Bottom-enhanced growth of MgO from a magnesium diketonate and water

Problem

MgO is deposited in a deep cylindrical hole by the reaction

Mg(C₁₁H₁₉O₂)₂ + H₂O → MgO + 2 C₁₁H₂₀O₂.

Call the monomeric magnesium diketonate A and water B. The hole has diameter d = 200 nm and depth L = 10000 nm, and its temperature is T = 700 K. The partial pressures just inside the mouth are pA0 = 2 Pa and pB0 = 10 Pa. The molecular masses are mA = 390.8 amu and mB = 18.015 amu.

The surface is described by a model with these parameters at the stated temperature:

- assumed adsorption constant of A: KA = 2 Pa⁻¹
- assumed adsorption constant of B: KB = 0.05 Pa⁻¹
- assumed rate constant: k = 2.00 × 10¹⁸ m⁻² s⁻¹

(a) Derive the condition under which the growth rate increases with depth when depletion is weak.
(b) Decide whether it is met here, and find the relative difference in growth rate between bottom and mouth.
(c) With pA0 and T fixed, find the range of water pressure that gives bottom-enhanced growth.
(d) Check the first-order result of (b) against the full rate law.

Premises and conventions

The coordinate z runs from the mouth, z = 0, to the bottom, z = L. R is the number of MgO formula units formed per unit surface area and time. For a film of uniform density, the thickness growth rate is proportional to R. The amounts consumed per formula unit are νA = νB = 1; the symbols are kept in the derivation.

A and B compete for the same sites, one site per molecule. Adsorption is in equilibrium with the local gas, and the surface reaction is the slow step. The by-product does not adsorb, and no reaction takes place in the gas. Molecules collide with the wall but not with one another, and they leave the wall in diffuse directions. The gas profile is steady, and the film is still so thin that d and L keep their initial values. The side wall and the bottom face follow the same rate law.

Solution

(a) The criterion

Step 1: response of the rate to pressure. The Langmuir coverages are

θA = KA pA/S, θB = KB pB/S, S = 1 + KA pA + KB pB,

and the rate is

R = k θA θB = k KA KB pA pB/S².

Taking the logarithm and differentiating at constant pB gives

∂ln R/∂ln pA = 1 − 2 KA pA/S = 1 − 2θA.

In the same way, ∂ln R/∂ln pB = 1 − 2θB. The number 1 comes from the reactant's own adsorption, and the term −2θ comes from the two sites that the reaction needs. A loss of A therefore raises the rate when θA > 1/2.

Step 2: pressure along the hole. Let J be the flux of one reactant in the direction of increasing z. A slice of thickness dz has cross-section πd²/4 and wall area πd dz, so the balance is

dJ/dz = −(4/d) ν R.

At the bottom face, J(L) = ν R(L). To first order in the depletion, R in these two equations is replaced by its value R0 at the mouth. Integration from the bottom upwards gives

J(z) = ν R0 [1 + 4(L − z)/d].

The number density is p/(kB T), where kB is the Boltzmann constant, so J = −[D/(kB T)] dp/dz. A second integration gives

p0 − p(z) = ν kB T R0 G(z)/D,
G(z) = z + (4/d)(Lz − z²/2).

The function G has the dimension of length and is the same for both reactants. Its derivative, 1 + 4(L − z)/d, is positive throughout the hole.

Step 3: combination. The first-order change of the rate is

ln[R(z)/R0] = (1 − 2θA)(pA − pA0)/pA0 + (1 − 2θB)(pB − pB0)/pB0
= −kB T R0 G(z) Λ,

with

Λ = (1 − 2θA) νA/(DA pA0) + (1 − 2θB) νB/(DB pB0).

The coverages are those at the mouth. Since kB T R0 is positive and G grows with z, the rate increases with depth if

Λ < 0.

Step 4: a form that separates supply from adsorption. Define

a = KA pA0, b = KB pB0, r = νB DA pA0/(νA DB pB0).

By Step 2, r is the fractional depletion of B divided by that of A. Multiplying Λ by the positive quantity S DA pA0/νA gives

(1 + b − a) + r(1 + a − b) < 0,

or

(1 − r)(a − b) > 1 + r.

For r < 1, A has the larger fractional depletion, and the condition requires a − b > (1 + r)/(1 − r). For r > 1 the roles are exchanged. For r = 1 the condition cannot be met. Bottom enhancement thus requires that the reactant with the larger fractional depletion also has the larger product Kp.

(b) The given hole

For a long cylinder with diffuse reflection, Knudsen's law gives

D = (d/3) √[8 kB T/(πm)].

Hence

DA = 1.30 × 10⁻⁵ m²/s,
DB = 6.05 × 10⁻⁵ m²/s.

The dimensionless adsorption terms are

a = (2 Pa⁻¹)(2 Pa) = 4,
b = (0.05 Pa⁻¹)(10 Pa) = 0.500.

They give S = 5.50, θA = 0.727 and θB = 0.0909. The two parts of Λ are

(1 − 2θA) νA/(DA pA0) = −1.75 × 10⁴ s m⁻² Pa⁻¹,
(1 − 2θB) νB/(DB pB0) = 1350 s m⁻² Pa⁻¹.

Their sum is Λ = −1.62 × 10⁴ s m⁻² Pa⁻¹. It is negative, so growth is faster at greater depth. The loss of A frees sites for water, and this gain exceeds the reduction caused by the loss of water.

The rate at the mouth is

R0 = k θA θB = 1.32 × 10¹⁷ m⁻² s⁻¹.

At the bottom,

G(L) = L + 2L²/d = 0.00101 m,
kB T R0 G(L) = 1.29 × 10⁻⁶ Pa m²/s.

Here J/(m s) has been written as Pa m²/s, since 1 J = 1 Pa m³. Division by Dp0, with ν = 1, gives the fractional depletions at the bottom:

xA = 4.97 %,
xB = 0.213 %.

The first-order difference in growth rate is

[R(L) − R0]/R0 = −kB T R0 G(L) Λ = 2.08 %.

The positive sign means that the bottom grows faster than the mouth.

(c) The range of water pressure

Let p be the water pressure at the mouth, and define the pressure

g = νB DA pA0/(νA DB) = 0.429 Pa.

Then r = g/p and b = KB p. Multiplying the condition of Step 4 by p and collecting powers gives

KB p² − (a − 1 + KB g)p + (a + 1)g < 0.

The left side is a parabola that opens upwards. Where its roots are real and positive, bottom enhancement occurs between them when depletion is weak:

p± = {a − 1 + KB g ± √[(a − 1 + KB g)² − 4KB g(a + 1)]}/(2KB).

For the given data,

p− = 0.719 Pa,
p+ = 59.7 Pa.

The stated pressure of 10 Pa lies inside this interval. The two limits have different causes, which the condition a − b > (1 + r)/(1 − r) separates:

- At p−, r = 0.597. Water is depleted strongly enough, relative to A, to raise the required difference a − b to 3.96.
- At p+, r = 0.00719. The required difference is 1.01, and adsorbed water has lowered a − b to this value.

At either limit the first-order change of rate vanishes. Below p− and above p+, growth decreases with depth when depletion is weak.

The gain in rate from the loss of A exceeds the reduction from the loss of water only between p− and p+. The two contributions, 2θA − 1 and r(1 − 2θB), are plotted against the water pressure as first-order relative rate changes divided by the fractional depletion of A, with pA0 = 2 Pa, T = 700 K, KA = 2 Pa⁻¹ and KB = 0.05 Pa⁻¹ held fixed. At p− the curves cross because the water term falls steeply with pressure, whereas at p+ the water term is almost zero and the gain from the loss of A has itself nearly vanished.

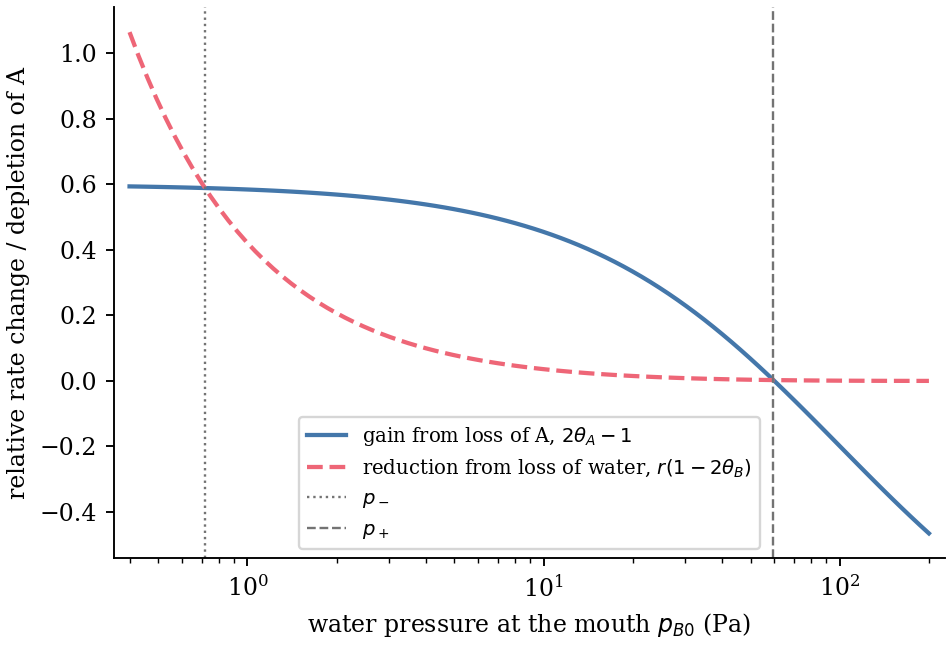

The diameter enters DA and DB as the same factor, so it cancels in

DA/DB = √(mB/mA).

The limits also contain neither k nor L. The sign of the weak-depletion effect therefore depends on neither the hole size nor the rate constant.

(d) Check with the full rate law

Let x be the local fractional depletion of A. Both reactants are consumed by the same R(z), so the fractional depletion of B is r x. Substitution of pA0(1 − x) and pB0(1 − r x) into the rate law gives

ρ(x) = R/R0 = (1 − x)(1 − r x)/[1 − (θA + r θB)x]².

Now use this variable rate in the balance of Step 2. Integrating the flux over the full depth, and exchanging the order of the two integrations, gives the pressure drop of A at the bottom:

pA0 − pA(L) = (νA kB T/DA)[L R(L) + (4/d) ∫₀ᴸ z R(z) dz].

With u = z/L and δ = d/(2L), the first-order depletion profile is

x₁(u) = xA (δu + 2u − u²)/(1 + δ).

Inserting it on the right gives a second estimate of the depletion at the bottom:

x₂ = xA {δ ρ[x₁(1)] + 2 ∫₀¹ u ρ[x₁(u)] du}/(1 + δ).

The integral yields x₂ = 5.06 %. The full rate law then gives

ρ(x₂) − 1 = 2.15 %.

This estimate and the first-order value of 2.08 % have the same sign and differ by 3.2 % of the first-order value.

Result

Under the stated premises and for weak depletion, growth increases with depth if

(1 − 2θA) νA/(DA pA0) + (1 − 2θB) νB/(DB pB0) < 0.

The model hole meets this condition. Its bottom grows faster than its mouth by 2.08 % to first order, and the range of water pressure that gives bottom enhancement for weak depletion extends from 0.719 Pa to 59.7 Pa.